# Bandwidth of a buckled metal–anion–metal chain

## The chain and its conventions

**Lecturer:** Metal atoms M sit on a straight line at equal spacing. Between each pair sits an anion A, displaced from the line alternately up and down. Every M–A bond has length $d$ and makes an angle $w$ with the line, so the M–A–M angle is $\theta=\pi-2w$. I take $0\le w<\pi/4$. For one $\sigma$ orbital per metal, pointing along its bonds, I will show that

$$(E-E_d)(E-E_p)=2\beta^2\,[1-\cos 2w\,\cos k].$$

Here $E_d$ and $E_p$ are the metal and anion levels, $\beta>0$ is the $\sigma$ coupling across one bond, and $k$ is the phase advance from one metal to the next.

**Student:** You say the orbital points along its bonds. If the chain is buckled, how can one orbital point along two of them?

**Lecturer:** Look at one metal. Its right neighbour is up and its left neighbour is down by the same amount, or the reverse. The line A–M–A is therefore straight, though tilted by $w$. A $d_{3\zeta^2-r^2}$ orbital with $\zeta$ along that tilted line has one lobe on each bond. The bending is all at the anions.

**Student:** And the anion orbitals?

**Lecturer:** Each anion has two $p$ orbitals in the plane of the chain, both at $E_p$. Let $\mathbf e$ be the unit vector from a metal to a neighbouring anion, and let $\mathbf u$ be the direction of the positive lobe of a $p$ orbital there. The matrix element is

$$\langle d|H|p_{\mathbf u}\rangle = \beta\,\mathbf e\cdot\mathbf u .$$

A $p$ orbital perpendicular to the bond has no matrix element, because the metal orbital is symmetric about the bond axis. For the same reason the $p$ orbital normal to the plane drops out. All orbitals are taken as orthonormal, and there is no other hopping.

I write $\Delta=E_d-E_p\ge 0$. The bandwidth $W$ is that of the upper band, the one that goes over into the metal level when $\beta\to0$ at $\Delta>0$.

**Student:** Where do La and Pr manganites come in?

**Lecturer:** Consider a model memory cell whose switching layer is a manganite film, with M = Mn and A = O. I compare two model chains, called the La chain and the Pr chain, at the same doping. In the model, fixed doping means that both chains share $\Delta$ and the law for $\beta$. They differ in $w$ and $d$ alone.

## First derivation: Bloch sums

**Student:** Before you write a Bloch sum: the anions alternate up and down, so the translation period contains two metals. What entitles you to a phase $k$ per single metal?

**Lecturer:** A glide does. Shift by one metal spacing and reflect the chain in its own line: up becomes down, and the chain lands on itself. The Hamiltonian commutes with this operation, so its eigenstates can carry a phase $e^{ik}$ per glide step.

To make it explicit, give each anion a local pair of $p$ orbitals. $X$ points along the line, to the right. $Y$ points away from the line, on the side to which that anion is displaced. In these local axes every step of the chain looks the same. From a metal to its right anion, $\mathbf e=(\cos w,\ \sin w)$. From a metal to its left anion, $\mathbf e=(-\cos w,\ \sin w)$.

**Student:** So the $X$ couplings have opposite signs and the $Y$ couplings have equal signs.

**Lecturer:** Yes. Now form the sums with phase $e^{ikn}$ on metal $n$ and $e^{ik(n+1/2)}$ on the anion to its right. The couplings are

$$\langle d_k|H|X_k\rangle=\beta\cos w\,(e^{ik/2}-e^{-ik/2})=2i\beta\cos w\,\sin\tfrac k2,$$

$$\langle d_k|H|Y_k\rangle=\beta\sin w\,(e^{ik/2}+e^{-ik/2})=2\beta\sin w\,\cos\tfrac k2 .$$

In the order $d_k, X_k, Y_k$ the Hamiltonian is

$$H_k=\begin{pmatrix}E_d & 2i\beta\cos w\sin\frac k2 & 2\beta\sin w\cos\frac k2\\ -2i\beta\cos w\sin\frac k2 & E_p & 0\\ 2\beta\sin w\cos\frac k2 & 0 & E_p\end{pmatrix}.$$

Its characteristic polynomial is

$$\det(E-H_k)=(E-E_p)\,\big[(E-E_d)(E-E_p)-q(k)\big],$$

$$q(k)=4\beta^2\left(\cos^2 w\,\sin^2\tfrac k2+\sin^2 w\,\cos^2\tfrac k2\right).$$

**Student:** That doesn't look like $2\beta^2[1-\cos2w\cos k]$ yet.

**Lecturer:** Use $2\sin^2\frac k2=1-\cos k$ and $2\cos^2\frac k2=1+\cos k$:

$$q(k)=2\beta^2\left[\cos^2 w\,(1-\cos k)+\sin^2 w\,(1+\cos k)\right]=2\beta^2\,[1-\cos2w\,\cos k].$$

The bracket in the determinant vanishes when $(E-E_d)(E-E_p)=q(k)$, which is the stated dispersion relation. The factor $E-E_p$ gives a third band, flat at $E_p$. It is the combination of $X_k$ and $Y_k$ that does not couple to the metal.

**Student:** Now the width. Do I need the large-$\Delta$ limit to get it?

**Lecturer:** No. Solve the quadratic and keep the upper root:

$$E_+(k)=\frac{E_d+E_p}2+\sqrt{\frac{\Delta^2}4+q(k)} .$$

It rises with $q$. Since $\cos 2w>0$, $q$ is smallest at $k=0$, where it equals $4\beta^2\sin^2w$, and largest at $k=\pi$, where it equals $4\beta^2\cos^2w$. Define

$$R_t=\sqrt{\tfrac{\Delta^2}4+4\beta^2\cos^2w},\qquad R_b=\sqrt{\tfrac{\Delta^2}4+4\beta^2\sin^2w}.$$

Then

$$W=R_t-R_b=\frac{R_t^2-R_b^2}{R_t+R_b}=\frac{4\beta^2\cos2w}{R_t+R_b}.$$

**Student:** So the two limits are both about the denominator.

**Lecturer:** They are. Let $\Delta/\beta\to\infty$ at fixed $w$. Both roots approach $\Delta/2$, so

$$W\to\frac{4\beta^2\cos 2w}{\Delta}.$$

At $\Delta=0$ the denominator is $2\beta(\cos w+\sin w)$, and $\cos2w=(\cos w-\sin w)(\cos w+\sin w)$ gives

$$W=2\beta(\cos w-\sin w).$$

**Student:** I would have guessed $2\beta\cos w$ for $\Delta=0$. Isn't that where the band ends?

**Lecturer:** It is where the band ends at the top, measured from the common level $E_d=E_p$. The bottom of the upper band lies at $2\beta\sin w$. In the straight chain the bottom touches the common level, and then the top and the width have the same value $2\beta$. Buckling lowers the top and raises the bottom, so the width loses on both sides.

**Student:** For a small tilt, $\cos w$ changes at second order. Does the bottom change the order too?

**Lecturer:** At $\Delta=0$ it does: $dW/dw=-2\beta$ at $w=0$, and the whole slope comes from the bottom. At $\Delta>0$, both $R_t$ and $R_b$ depend on $w$ through squares of cosine and sine, so $dW/dw=0$ at $w=0$.

**Student:** And the dependence on bond length?

**Lecturer:** Take as a premise the power law for $p$–$d$ hopping, $\beta\propto d^{-7/2}$, and hold $w$ and $\Delta$ fixed. The large-$\Delta$ width contains $\beta^2$, so it scales as $d^{-7}$. At $\Delta=0$ both band edges and the width are proportional to $\beta$, so they scale as $d^{-7/2}$.

**Student:** What if $\Delta$ is neither? Do I pick the nearer exponent?

**Lecturer:** Derive it. Each root obeys $R^2=\Delta^2/4+q$ with $q\propto \beta^2$, hence

$$\frac{dR}{d\ln \beta}=\frac qR=R-\frac{\Delta^2}{4R}.$$

Subtract the bottom from the top:

$$\frac{dW}{d\ln \beta}=W+\frac{\Delta^2}4\left(\frac1{R_b}-\frac1{R_t}\right)=W\left(1+\frac{\Delta^2}{4R_tR_b}\right).$$

With $d\ln \beta=-\frac72\,d\ln d$ the local exponent is

$$-\frac{d\ln W}{d\ln d}=\frac72\left(1+\frac{\Delta^2}{4R_tR_b}\right).$$

For $\Delta>0$ we have $R_t>\Delta/2$ and $R_b\ge\Delta/2$, so the exponent lies between $7/2$ and $7$.

## Second derivation: standing waves on an open chain

**Student:** I'm uneasy about resting everything on the glide and on $k$. Can you get the result for a finite piece of chain with ends, where $k$ is not a quantum number?

**Lecturer:** Yes, and without a Bloch matrix or local axes. Number the metals $n=1,\dots,N$. Anion $n$ sits to the right of metal $n$, and anion $0$ sits to the left of metal 1. There are $N+1$ anions, and both ends of the chain are anions.

Let $\psi_n$ be the amplitude on metal $n$. The two $p$ amplitudes on anion $n$ form a vector $\mathbf P_n$ in the plane. Let $\mathbf r_n$ be the unit vector from metal $n$ to its right anion, and $\mathbf l_n$ the one to its left anion. The Schrödinger equation at a metal and at an anion reads

$$(E-E_d)\,\psi_n=\beta\left(\mathbf r_n\cdot\mathbf P_n+\mathbf l_n\cdot\mathbf P_{n-1}\right),$$

$$(E-E_p)\,\mathbf P_n=\beta\left(\mathbf r_n\psi_n+\mathbf l_{n+1}\psi_{n+1}\right).$$

The second equation holds at the end anions too, if we set $\psi_0=\psi_{N+1}=0$.

**Student:** Where does the bond angle enter?

**Lecturer:** Through one scalar product. The vectors $\mathbf r_n$ and $\mathbf l_{n+1}$ both point to anion $n$, from its two metals. Reversed, they are the two bonds as seen from the anion, and those enclose the angle $\theta$. Reversing both leaves the product alone, so

$$\mathbf r_n\cdot\mathbf l_{n+1}=\cos\theta=-\cos2w .$$

Multiply the metal equation by $E-E_p$ and insert the anion equation:

$$(E-E_d)(E-E_p)\,\psi_n=\beta^2\left[2\psi_n-\cos2w\,(\psi_{n+1}+\psi_{n-1})\right].$$

**Student:** I expected the angle to multiply everything. Why does the 2 carry no angle?

**Lecturer:** It counts the trips from a metal to an anion and back across the same bond. Such a trip has $\mathbf e\cdot\mathbf e=1$ for any tilt, and each metal has two bonds. The trips that go on to the next metal carry $\cos\theta$.

Now write $\lambda=(E-E_d)(E-E_p)$ and define $x$ by $\lambda=\beta^2(2-x\cos2w)$. The equation becomes a recursion,

$$\psi_{n+1}=x\,\psi_n-\psi_{n-1},\qquad \psi_0=0,\quad\psi_1=1 .$$

We may set $\psi_1=1$, because $\psi_1=0$ would make every metal amplitude vanish. From the recursion, $\psi_{N+1}$ is a polynomial of degree $N$ in $x$, and the right end requires it to be zero.

**Student:** A polynomial of degree $N$ for any $N$. How do you find its roots?

**Lecturer:** Set $x=2\cos\kappa$. The identity $\sin(n+1)\kappa+\sin(n-1)\kappa=2\cos\kappa\,\sin n\kappa$ shows that

$$\psi_n=\frac{\sin n\kappa}{\sin\kappa}$$

solves the recursion with the right start. It vanishes at $n=N+1$ for

$$\kappa_m=\frac{m\pi}{N+1},\qquad m=1,\dots,N .$$

These give $N$ different values of $x$, and a polynomial of degree $N$ has no more roots than that. Therefore

$$(E-E_d)(E-E_p)=2\beta^2\,[1-\cos2w\,\cos\kappa_m].$$

**Student:** You multiplied by $E-E_p$. Could you have created or lost states at $E=E_p$?

**Lecturer:** The right side is positive for every $\kappa_m$, so none of these roots equals $E_p$. Each $\kappa_m$ gives two energies, which makes $2N$ states. The chain has $N$ metal orbitals and $2(N+1)$ in-plane $p$ orbitals. The recursion found every state with $E\ne E_p$, so the remaining $N+2$ states lie at $E_p$. They are the flat level again.

As $N\to\infty$ the values $\kappa_m$ fill the interval from $0$ to $\pi$. The dispersion relation is the same as before, with $\kappa$ in the role of $k$, although no state here is a travelling wave.

**Student:** Then you'll solve the same quadratic and get the same width.

**Lecturer:** I can get the width through the mixing of two levels instead. Write $\lambda=g^2$. At the top of the upper band $g_t=2\beta\cos w$, and at the bottom $g_b=2\beta\sin w$. The equation $(E-E_d)(E-E_p)=g^2$ is that of two levels $\Delta$ apart with coupling $g$. For $g>0$ put $E-E_d=g\,t$. Then $E-E_p=g\,t+\Delta$, and

$$t^2+\frac{\Delta}{g}\,t-1=0 .$$

The upper level has $t>0$. With $t=\tan\varphi$ this says $\tan2\varphi=2g/\Delta$, where $0<\varphi\le\pi/4$ and $\varphi=\pi/4$ at $\Delta=0$. The width is the difference of the two shifts:

$$W=2\beta\left(\cos w\,\tan\varphi_t-\sin w\,\tan\varphi_b\right).$$

In the straight chain $g_b=0$, the bottom stays at $E_d$, and the second term is absent.

**Student:** Show me the limits from this form.

**Lecturer:** At $\Delta=0$ both tangents equal 1, so $W=2\beta(\cos w-\sin w)$, with the top at $2\beta\cos w$. For $\Delta/\beta\to\infty$ the quadratic, written as $\Delta t/g=1-t^2$, forces $t\to0$ and $\Delta t/g\to1$. Each shift $g\,t$ then approaches $g^2/\Delta$, and

$$W\to\frac{g_t^2-g_b^2}{\Delta}=\frac{4\beta^2(\cos^2w-\sin^2w)}{\Delta}=\frac{4\beta^2\cos2w}{\Delta}.$$

With $\beta\propto d^{-7/2}$ the first limit scales as $d^{-7/2}$ and the second as $d^{-7}$, at fixed $w$ and $\Delta$.

## What each route assumes

**Student:** Which premises belong to the model, and which to the route?

**Lecturer:** Both routes share these:

- one orthonormal $\sigma$ orbital per metal, symmetric about its straight A–M–A axis;
- in-plane $p$ orbitals at one common energy $E_p$;
- the same $\beta$ on every bond, the same angle $\theta$ at every anion, and no other hopping;
- independent electrons;
- for the length scaling, $\beta\propto d^{-7/2}$ with $w$ and $\Delta$ held fixed.

The first route adds the glide symmetry and an endless chain, or a closed ring in the Bloch sense. It gets $k$ from symmetry.

The second route adds two ends that are anions, with the same $E_p$ and $\beta$ as inside, and the limit $N\to\infty$ for the band edges. It gets $\kappa$ from the boundary conditions.

**Student:** Does the second route really not need the glide?

**Lecturer:** The angle entered through $\mathbf r_n\cdot\mathbf l_{n+1}$ alone. Suppose the plane of the bend turns from one anion to the next, about the straight A–M–A axes, and all three $p$ orbitals lie at $E_p$. Then $\mathbf P_n$ becomes a vector in space, and the equation for $\psi_n$ stays as it was. The dispersive levels are unchanged, though the glide is gone.

## The La chain and the Pr chain

**Student:** Put numbers in. Which of the two matters more, the tilt or the bond length?

**Lecturer:** All parameters here are assumed, so the answers belong to the model chains. The La chain has an assumed tilt $w$ of 8° and an assumed bond length of 1.95 Å. The Pr chain has an assumed tilt of 12° and an assumed bond length of 1.97 Å. I assume $\beta$ = 1.5 eV in the La chain. The power law then gives 1.45 eV in the Pr chain. For an intermediate case I assume $\Delta$ = 3 eV.

| $\Delta$ (eV) | $W$, La chain (eV) | $W$, Pr chain (eV) | Pr/La |
|---|---|---|---|
| 0 | 2.55 | 2.23 | 0.873 |
| 3 | 1.77 | 1.59 | 0.897 |

**Student:** In the second row, could I have used $4\beta^2\cos2w/\Delta$?

**Lecturer:** For the La chain it would give 2.88 eV instead of 1.77 eV. It is too large for any finite $\Delta$, because $R_t+R_b>\Delta$. The local length exponent of the La chain at this $\Delta$ is 5.02, between the two limiting values.

Replacing $R_t+R_b$ by $\Delta$ in the denominator of $W$ gives the large-$\Delta$ form, plotted here against $\Delta$ together with the full width for the La chain, with $w$ = 8° and $\beta$ = 1.5 eV held fixed. The approximation lies above the full width and merges with it at large $\Delta$. Toward small $\Delta$ it keeps rising, while the full width levels off towards $2\beta(\cos w-\sin w)$, the marked value.

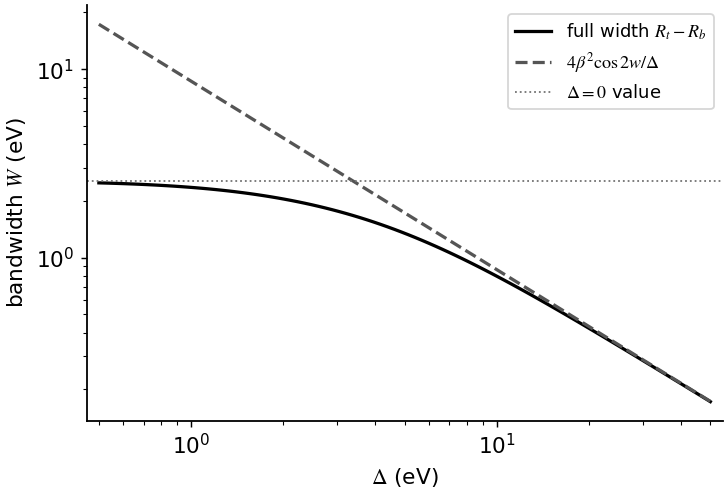

To separate tilt from length, factor the ratio Pr/La in the two limits:

| Limit | Tilt factor | Length factor | Product |
|---|---|---|---|
| $\Delta=0$ | 0.905 | 0.965 | 0.873 |
| $\Delta/\beta\to\infty$ | 0.950 | 0.931 | 0.885 |

The tilt factor is the ratio of $\cos w-\sin w$ in the first row and of $\cos2w$ in the second. The length factor is the ratio of $\beta$ in the first row and of $\beta^2$ in the second.

**Student:** So the answer to my question changes with $\Delta$.

**Lecturer:** For these two chains it does. At $\Delta=0$ the tilt narrows the band more than the longer bond does, and at large $\Delta$ the longer bond narrows it more. If you had used the band top $2\beta\cos w$ as the width at $\Delta=0$, the tilt factor would have come out as 0.988, and you would have blamed the bond length in both limits.